\section*{Acoustic metering of a partly dimerised alkyl}

\subsection*{Problem}

Hydrogen carrying trimethylaluminium vapour flows through a rigid acoustic cell at $25\,^\circ\mathrm{C}$ ($T=298.15\,\mathrm{K}$) and a total pressure $P=10000\,\mathrm{Pa}$. Filled with pure hydrogen, the cell has a resonance at $f_0=4000\,\mathrm{Hz}$. With the vapour added, at the same temperature, the same mode lies at $f=3930\,\mathrm{Hz}$. The hydrogen flow is $\dot n_0=0.0003\,\mathrm{mol\,s^{-1}}$. The molecular masses are 2.016~amu for $\mathrm{H_2}$, 72.09~amu for $\mathrm{Al(CH_3)_3}$ and 28.01~amu for $\mathrm{N_2}$.

Model the gas as an ideal mixture of carrier (index 0, molar mass $M_0$), monomer (index 1, molar mass $M$) and dimer (index 2, molar mass $2M$). The following parameters are assumed, and the numerical results belong to this model. The molar heat capacities at constant pressure are $C_0=3.5\,R$, $C_1=100\,\mathrm{J\,mol^{-1}K^{-1}}$ and $C_2=220\,\mathrm{J\,mol^{-1}K^{-1}}$, where $R$ is the gas constant. The dissociation constant, in terms of partial pressures, is $K=p_1^2/p_2=0.3\,\mathrm{Pa}$, and the dissociation enthalpy is $\Delta H=85\,\mathrm{kJ}$ per mole of dimer.

Take the sound to be of small amplitude, leave out viscosity, heat conduction and diffusion, and let the heat capacities hold at the acoustic frequency. In parts (a) to (d) the association is frozen: it is too slow to respond within an acoustic period, although the mean composition has reached equilibrium.

\begin{enumerate}
\item[(a)] Derive the change of the sound speed to first order in the vapour content.
\item[(b)] Without using $K$, find limits for the content of aluminium atoms and for that of vapour molecules. Compare with nitrogen as carrier, assuming the same $C_0$.
\item[(c)] Use $K$ to find the composition and the rate of aluminium delivery.
\item[(d)] Find the errors made by linearising.
\item[(e)] Find how the signal would change if the association stayed in equilibrium throughout the acoustic cycle.
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) Two ways of counting.}
Let $x_i$ be the mole fraction of species $i$, a dimer counting as one molecule, and define
\begin{equation}
x_v=x_1+x_2,\qquad x_M=x_1+2x_2 .
\end{equation}
The first counts vapour molecules and the second aluminium atoms, both per molecule of gas. The carrier fraction is $1-x_v$. As the vapour passes from all monomer to all dimer, $x_M/x_v$ rises from 1 to 2. A count of molecules therefore leaves the metal content uncertain by a factor of two unless the association is known.

\paragraph{Why $x_v$ is subtracted.}
The mean molar mass and the frozen molar heat capacity of an ideal mixture are averages over the mole fractions:
\begin{equation}
\begin{aligned}
\bar M&=(1-x_v)M_0+x_MM=M_0(1+a),\\
\bar C&=(1-x_v)C_0+x_1C_1+x_2C_2=C_0(1+b),
\end{aligned}
\end{equation}
where
\begin{equation}\label{eq:ab}
a=x_M\frac{M}{M_0}-x_v,\qquad b=\sum_{i=1}^{2}x_i\frac{C_i}{C_0}-x_v .
\end{equation}
The added mass goes with $x_M$, because a dimer weighs as much as two monomers. The term $-x_v$ appears in both $a$ and $b$ because, at fixed $T$ and $P$, each vapour molecule takes the place of one carrier molecule, whatever its size.

\paragraph{Where the frozen premise enters.}
Follow a parcel containing one mole of gas, with volume $V=RT/P$. Its compression is adiabatic and reversible, so its enthalpy changes by $V\,dP$. At fixed composition this change is also $\bar C\,dT$, whence $d\ln T=\theta\,d\ln P$ with $\theta=R/\bar C$. The density is $\rho=P\bar M/RT$, and fixed composition is used a second time in holding $\bar M$ constant: $d\ln\rho=(1-\theta)\,d\ln P$. The sound speed follows from $c^2=dP/d\rho$ along this path:
\begin{equation}\label{eq:c}
c^2=\frac{\gamma RT}{\bar M},\qquad \frac1\gamma=1-\frac{R}{\bar C}.
\end{equation}
The quantity that averages over the mole fractions is thus $\gamma/(\gamma-1)=\bar C/R$. For the pure carrier $\gamma_0=7/5$, and
\begin{equation}
c_0=\left[\frac75\,
\frac{(8.314\,\mathrm{J\,mol^{-1}K^{-1}})(298.15\,\mathrm{K})}
{0.002016\,\mathrm{kg\,mol^{-1}}}\right]^{1/2}
=1312\,\mathrm{m\,s^{-1}} .
\end{equation}

\paragraph{The step before linearising.}
The frequency of a mode of a rigid, lossless cell is $c$ times a factor set by the geometry. That factor and the common temperature cancel in the ratio of the two readings, so define the signal as
\begin{equation}
S=\left(\frac{f_0}{f}\right)^2-1=\left(\frac{c_0}{c}\right)^2-1
=\frac{\bar M}{M_0}\,\frac{\gamma_0}{\gamma}-1 .
\end{equation}
Since $R/C_0=(\gamma_0-1)/\gamma_0$, equation~\eqref{eq:c} gives
\begin{equation}
\frac{\gamma_0}{\gamma}=\gamma_0-\frac{\gamma_0-1}{1+b}=1+(\gamma_0-1)\frac{b}{1+b}.
\end{equation}
Multiplying by $1+a$ and writing $(1+a)/(1+b)=1+(a-b)/(1+b)$ yields
\begin{equation}\label{eq:full}
S=a+(\gamma_0-1)\,b+(\gamma_0-1)\,\frac{b\,(a-b)}{1+b}.
\end{equation}

\paragraph{What has to be small.}
For $|a|\ll1$ and $|b|\ll1$ the last term of \eqref{eq:full} is of second order, and to first order $S=-2\,\delta c/c_0$, where $\delta c=c-c_0$. Inserting \eqref{eq:ab} gives the answer to (a):
\begin{equation}\label{eq:main}
-2\,\frac{\delta c}{c_0}
=x_M\frac{M}{M_0}-x_v
+(\gamma_0-1)\left[\sum_{i=1}^{2}x_i\frac{C_i}{C_0}-x_v\right].
\end{equation}
It holds for an ideal mixture with frozen association and lossless sound of small amplitude. In a light carrier the condition on $a$ requires $x_MM/M_0\ll1$, which is stronger than $x_M\ll1$; here $M/M_0=35.76$.

\paragraph{Which heat capacity is meant.}
The prefactor $\gamma_0-1$ belongs to heat capacities at constant pressure. The bracket in \eqref{eq:main} equals $\sum_i x_i(C_i-C_0)/C_0$. Passing to the constant-volume values $C_i-R$ leaves the differences unchanged and divides the denominator by $\gamma_0$. With those values the prefactor must therefore read $(\gamma_0-1)/\gamma_0$.

\paragraph{(b) Why the signal follows the metal.}
Collect the first-order terms by species:
\begin{equation}\label{eq:lin}
S=s_1x_1+s_2x_2,\qquad
s_i=i\,\frac{M}{M_0}-\gamma_0+(\gamma_0-1)\frac{C_i}{C_0}.
\end{equation}
A meter of molecules would have $s_2=s_1$, and a meter of metal atoms $s_2=2s_1$. Substituting $x_1=x_M-2x_2$ isolates the departure from the second case:
\begin{equation}\label{eq:D}
S=s_1x_M+Dx_2,\qquad
D=s_2-2s_1=\gamma_0+(\gamma_0-1)\frac{C_2-2C_1}{C_0}.
\end{equation}
The masses have cancelled from $D$, since association conserves mass, whereas $s_1$ grows with $M/M_0$. At equal $C_0$, a lighter carrier thus raises the response to metal atoms and leaves the response to their pairing unchanged.

With $C_0=29.10\,\mathrm{J\,mol^{-1}K^{-1}}$ the heat capacity ratios are $C_1/C_0=3.44$ and $C_2/C_0=7.56$. The coefficients are pure numbers:
\begin{equation}
\begin{aligned}
s_1&=35.76-1.40+1.37=35.73,\\
s_2&=71.52-1.40+3.02=73.14,
\end{aligned}
\end{equation}
and $D=1.67$. The two readings give
\begin{equation}
S=\left(\frac{4000\,\mathrm{Hz}}{3930\,\mathrm{Hz}}\right)^2-1=0.03594.
\end{equation}

\paragraph{One reading, two unknowns.}
Equation~\eqref{eq:lin} confines $(x_1,x_2)$ to a line segment whose ends are the pure dimer and the pure monomer. Both $x_M$ and $x_v$ are linear along it, so their extremes lie at the ends. Because $s_1$ and $D$ are positive,
\begin{equation}\label{eq:bounds}
\frac{2S}{s_2}\le x_M\le\frac{S}{s_1},\qquad
\frac{S}{s_2}\le x_v\le\frac{S}{s_1}.
\end{equation}
The metal content $x_M$ lies between $0.0983\,\%$ and $0.1006\,\%$. The upper limit exceeds the lower by the fraction $D/(2s_1)$, or $2.34\,\%$. The molecular content $x_v$ can lie anywhere between $0.0491\,\%$ and $0.1006\,\%$, a factor of $2.05$. This is the sense in which the signal nearly measures metal atoms and not molecules.

\paragraph{The carrier makes the difference.}
For nitrogen $M/M_0=2.57$. With the same $C_0$, the value of $D$ is unchanged, but $s_1$ falls to $2.55$. The response to monomer is weaker by a factor of $14.0$, and the relative gap $D/(2s_1)$ between the limits on $x_M$ widens by that factor, to $32.9\,\%$.

\paragraph{(c) Frozen in the wave, equilibrated in the mean.}
The equilibrium constant fixes the mean composition about which the gas oscillates. With $p_i=x_iP$ it gives
\begin{equation}\label{eq:kappa}
x_2=\frac{x_1^2}{\kappa},\qquad
\kappa=\frac KP=\frac{0.3\,\mathrm{Pa}}{10000\,\mathrm{Pa}}=3.0 \times 10^{-5}.
\end{equation}
The pressure, absent from \eqref{eq:c}, enters here through the composition. Equation~\eqref{eq:lin} becomes the quadratic $s_2x_1^2/\kappa+s_1x_1=S$, whose positive root is
\begin{equation}\label{eq:root}
x_1=\frac{2S}{s_1+\sqrt{s_1^2+4s_2S/\kappa}}=0.0114\,\%.
\end{equation}
Then $x_2=0.0436\,\%$, $x_v=0.0550\,\%$ and $x_M=0.0985\,\%$. The monomer holds $11.6\,\%$ of the aluminium.

All species move together, so the total molar flow is $\dot n_0/(1-x_v)$. The aluminium delivery is
\begin{equation}
\dot n_{\mathrm{Al}}=\dot n_0\,\frac{x_M}{1-x_v}
=(0.0003\,\mathrm{mol\,s^{-1}})(9.86 \times 10^{-4})
=2.96 \times 10^{-7}\,\mathrm{mol\,s^{-1}} .
\end{equation}
To see how much rests on the assumed $K$, repeat \eqref{eq:root} with a value ten times as large. The inferred $x_v$ rises by $19\,\%$ of its value, and the inferred $x_M$ by $0.47\,\%$ of its value.

How far could the inferred contents move if $K$ were not known at all? The plot shows $x_M$ and $x_v$ from \eqref{eq:root} against $K$, with hydrogen as carrier and with the signal $S=0.03594$ and the pressure $P=10000\,\mathrm{Pa}$ held fixed. As $K$ rises and the vapour passes from dimer to monomer, $x_v$ climbs between the limits \eqref{eq:bounds}, which differ by a factor of $2.05$, while $x_M$ changes by no more than $2.34\,\%$ of its value.

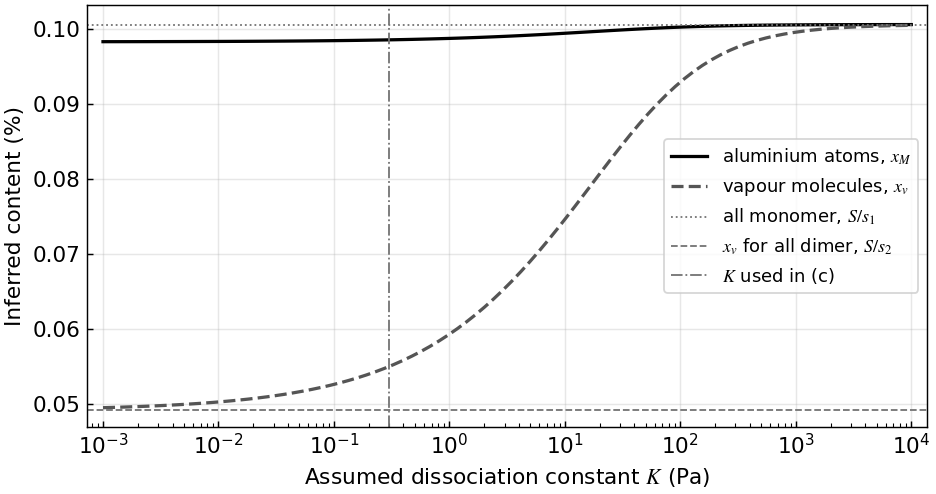

\paragraph{(d) Two linearisations, with different errors.}
The first was to drop the last term of \eqref{eq:full}. At the composition just found, $a=0.0347$ and $b=0.00314$, and that term is $3.9 \times 10^{-5}$. Solving \eqref{eq:full} numerically together with \eqref{eq:kappa} lowers $x_M$ by $0.11\,\%$ of its value.

The second, made in \eqref{eq:main} but not in \eqref{eq:lin}, was to replace $S$ by $-2\,\delta c/c_0$. With $\varepsilon=-\delta c/c_0=(f_0-f)/f_0=0.0175$,
\begin{equation}
S=(1-\varepsilon)^{-2}-1=2\varepsilon+3\varepsilon^2+\dots
\end{equation}
Using $2\varepsilon=0.0350$ in place of $S$ in \eqref{eq:root} lowers $x_M$ by $2.6\,\%$ of its value, which is more than the whole gap between the limits of part (b). The two errors differ because $S$ is linear in the mass term $a$: its second-order part carries the smaller quantity $b$ as a factor, while the expansion of $\delta c$ contains $a^2$. For this reason the numbers above were computed from $S$.

\paragraph{(e) What the frozen premise excludes.}
Let the amount $d\xi$ of dimer, per mole of gas, dissociate during the compression. The monomer gains $2\,d\xi$, the dimer loses $d\xi$ and the total gains $d\xi$. In terms of amounts, $K=n_1^2P/(n_2n)$, where $n$ is the total amount in the parcel. Differentiating its logarithm and using van 't Hoff's equation for ideal gases, $d\ln K=\eta\,d\ln T$ with $\eta=\Delta H/RT$, gives
\begin{equation}
d\xi=w\,(\eta\,d\ln T-d\ln P),\qquad
\frac1w=\frac4{x_1}+\frac1{x_2}-1 .
\end{equation}
The enthalpy balance is now $\bar C\,dT+\Delta H\,d\xi=RT\,d\ln P$, or $d\ln T=\theta\,(d\ln P-\eta\,d\xi)$. Eliminating the temperature,
\begin{equation}
d\xi=\frac{w\,(\eta\theta-1)}{1+w\eta^2\theta}\,d\ln P .
\end{equation}
In the factor $\eta\theta-1$ the first term is dissociation by compressional heating and the second is association by the rise in pressure. The parcel keeps its mass, so
\begin{equation}
d\ln\rho=d\ln P-d\ln T-d\xi=(1-\theta)\,d\ln P+(\eta\theta-1)\,d\xi .
\end{equation}
With $1-\theta=1/\gamma$, the equilibrium sound speed $c_e$ and the frozen speed $c$ of the same mixture are related by
\begin{equation}\label{eq:relax}
\left(\frac{c}{c_e}\right)^2=1+\frac{\gamma\,w\,(\eta\theta-1)^2}{1+w\eta^2\theta}.
\end{equation}
Since $w>0$, $c_e$ cannot exceed $c$. The added term vanishes as either $x_1$ or $x_2$ tends to zero, so it belongs to a partly dimerised vapour.

For the composition of part (c),
\begin{equation}
\eta=\frac{85\,\mathrm{kJ\,mol^{-1}}}{2.479\,\mathrm{kJ\,mol^{-1}}}=34.3,\qquad
\theta=0.285,\qquad w=2.68 \times 10^{-5},
\end{equation}
and the added term in \eqref{eq:relax} is $0.00286$. The quantity $1+S$ is multiplied by $(c/c_e)^2$, which raises the signal by $8.2\,\%$ of its frozen value. If that signal were put into \eqref{eq:bounds}, even the lower limit would exceed the actual $x_M$ by $8.1\,\%$ of its value. The limits on the metal content therefore need no knowledge of the degree of association, but they do need that association to be frozen over an acoustic period.